# Etch rate under mixed reaction and diffusion control: inference from rotation speed

## Law and conventions

A copper disk dissolves in acidic ferric chloride by the assumed overall reaction Cu + 2 Fe³⁺ → Cu²⁺ + 2 Fe²⁺. Let $c_b$ be the bulk concentration of Fe³⁺, $k$ the rate constant of an irreversible first-order surface reaction, and $k_m$ the mass-transfer coefficient. Both coefficients have the unit m/s. With $N$ moles of Fe³⁺ consumed per volume of solid, the steady etch rate is

$$v=\frac{c_b/N}{1/k+1/k_m}.$$

For $k\ll k_m$ it tends to $kc_b/N$ (reaction control), and for $k\gg k_m$ to $k_mc_b/N$ (diffusion control).

The disk rotates at angular speed $\omega$ in laminar flow at high Schmidt number, with fixed fluid properties. Levich's law then gives $k_m\propto\omega^{1/2}$. Let $v_1,v_2$ be the rates at $\omega_1<\omega_2$, and define $q=\sqrt{\omega_2/\omega_1}$, $k_{m1}=k_m(\omega_1)$ and $\chi=k/k_{m1}$. Then

$$k=\frac{N}{c_b}\,\frac{q-1}{q/v_2-1/v_1},\qquad \chi=\frac{q(v_2-v_1)}{qv_1-v_2},\qquad k_{m1}=\frac{k}{\chi}.$$

Positive, finite parameters require $v_1<v_2<qv_1$. The ratio $\chi$ needs neither $N$ nor $c_b$.

Let the rates have independent relative standard errors $r$, and let $c_b$ have an independent relative standard error $s$. Take $N$ and the speeds as exact. To first order in the errors,

$$\left(\frac{\sigma_k}{k}\right)^2=s^2+r^2\frac{(q+\chi)^2+(1+\chi)^2}{(q-1)^2},$$

$$\left(\frac{\sigma_{k_{m1}}}{k_{m1}}\right)^2=s^2+r^2\frac{q^2(1+\chi)^2+(q+\chi)^2}{\chi^2(q-1)^2},$$

$$\frac{\sigma_\chi}{\chi}=\sqrt2\,r\,\frac{(1+\chi)(q+\chi)}{\chi(q-1)}.$$

At fixed $q$ and $r$, the last error is smallest at $\chi=\sqrt q$.

## Problem

The following readings are made up for this exercise and rounded as data are.

| $\omega$ (rad/s) | $v$ (nm/s) |
|---|---|
| 10 | 26.8 |
| 40 | 39.2 |
| 90 | 45.9 |

The bulk concentration is 1000 mol/m³, with $s$ = 1 %. Each rate has $r$ = 1 %. The model solid has an assumed molar density of 0.14 mol/cm³, so two Fe³⁺ per copper atom give $N$ = 0.280 mol/cm³. Find $k$ and $k_{m1}$ from the slowest and fastest runs, test them on the middle run, and decide which step controls.

## Solution

The outer speeds give $q$ = 3. The inferred parameters of the model are:

| Parameter | Value | Relative standard error (%) |
|---|---|---|
| $k$ | 2.00 × 10⁻⁵ m/s | 2.9 |
| $k_{m1}$ | 1.20 × 10⁻⁵ m/s | 3.0 |
| $\chi$ | 1.66 | 5.3 |

For the middle run, $k_m=k_{m1}\sqrt{\omega/\omega_1}$ predicts 39.0 nm/s. The difference from the reading is less than one standard error of that reading, so this run is consistent with the inferred pair.

Diffusion supplies the fraction $k/(k+k_m)$ of the total resistance $1/k+1/k_m$. This is 62.4 % at the lowest speed and 35.6 % at the highest. Diffusion is therefore the larger resistance in the slowest run and reaction the larger in the fastest. In both runs, $k/k_m$ differs from 1 by more than three of its standard errors.

The resistances are equal at $\omega_*=\omega_1\chi^2$ = 27.6 rad/s. Since $\omega_*$ varies as $\chi^2$, its relative standard error is twice that of $\chi$, or 11 %.

The equality of the resistances at $\omega_*$ appears as the crossing of the two limiting rates when $v$ is plotted against $\omega$, with $k$ = 2.00 × 10⁻⁵ m/s, $k_{m1}$ = 1.20 × 10⁻⁵ m/s, $c_b$ = 1000 mol/m³ and $N$ = 0.280 mol/cm³ held fixed. The full rate follows the diffusion limit at low speed and levels off towards the reaction limit at high speed. All three readings lie in the transition between them, where neither limit alone describes the rate.

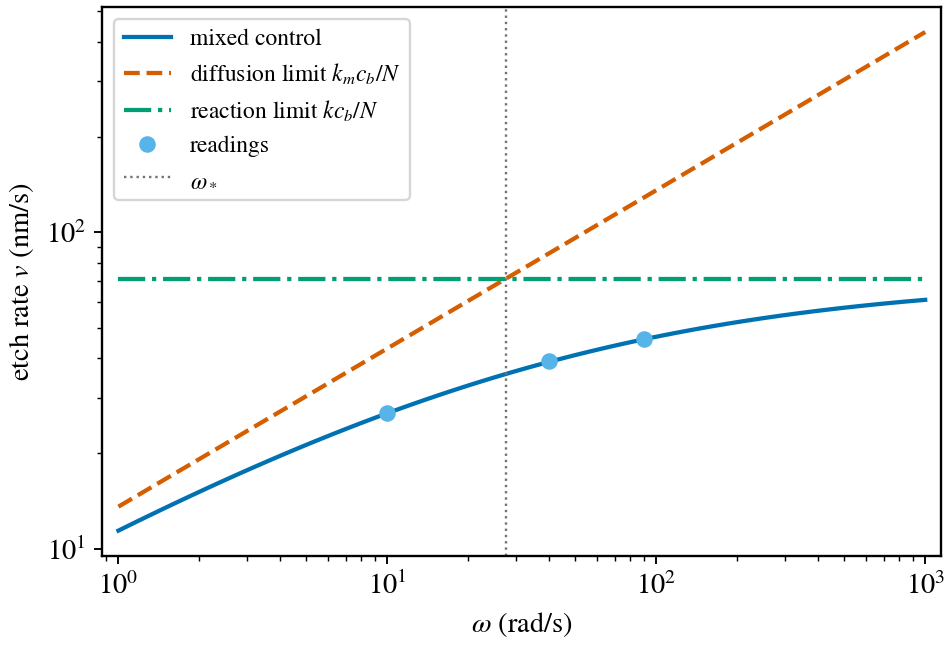

## Proofs

**Series law.** At steady state the surface concentration $c_s$ makes supply equal consumption:

$$J=k_m(c_b-c_s)=kc_s,\qquad c_s=\frac{k_mc_b}{k+k_m}.$$

Here $k_m$ is taken as independent of $c_s$ and of the surface recession. Dividing $J=kc_s$ by $N$ gives the stated rate.

**Inversion.** Put $y_i=1/v_i$. Since $k_m(\omega_2)=qk_{m1}$,

$$y_1=\frac N{c_b}\left(\frac1k+\frac1{k_{m1}}\right),\qquad y_2=\frac N{c_b}\left(\frac1k+\frac1{qk_{m1}}\right).$$

Elimination of each resistance in turn gives

$$qy_2-y_1=\frac{N(q-1)}{c_bk},\qquad y_1-y_2=\frac{N(q-1)}{c_bqk_{m1}}.$$

The first equation yields $k$. The second divided by the first yields $\chi/q$, and multiplication of numerator and denominator by $v_1v_2$ gives the stated form.

**Errors.** From $dy_i=-y_i\,d\ln v_i$,

$$d\ln k=-d\ln c_b+\frac{qy_2\,d\ln v_2-y_1\,d\ln v_1}{qy_2-y_1}.$$

The quantities $y_1$, $y_2$ and $qy_2-y_1$ are in the ratio $(1+\chi):(1+\chi/q):(q-1)$. Hence

$$d\ln k=-d\ln c_b+\frac{(q+\chi)\,d\ln v_2-(1+\chi)\,d\ln v_1}{q-1}.$$

The same steps applied to $y_1-y_2$ give

$$d\ln k_{m1}=-d\ln c_b+\frac{q(1+\chi)\,d\ln v_1-(q+\chi)\,d\ln v_2}{\chi(q-1)}.$$

Subtraction cancels the concentration error:

$$d\ln\chi=\frac{(1+\chi)(q+\chi)}{\chi(q-1)}\,(d\ln v_2-d\ln v_1).$$

Adding the variances of the independent errors gives the three formulas. Finally,

$$\frac{(1+\chi)(q+\chi)}{\chi}=1+q+\chi+\frac q\chi$$

has its minimum for positive $\chi$ at $\chi=\sqrt q$, where $k$ is the geometric mean of the two mass-transfer coefficients.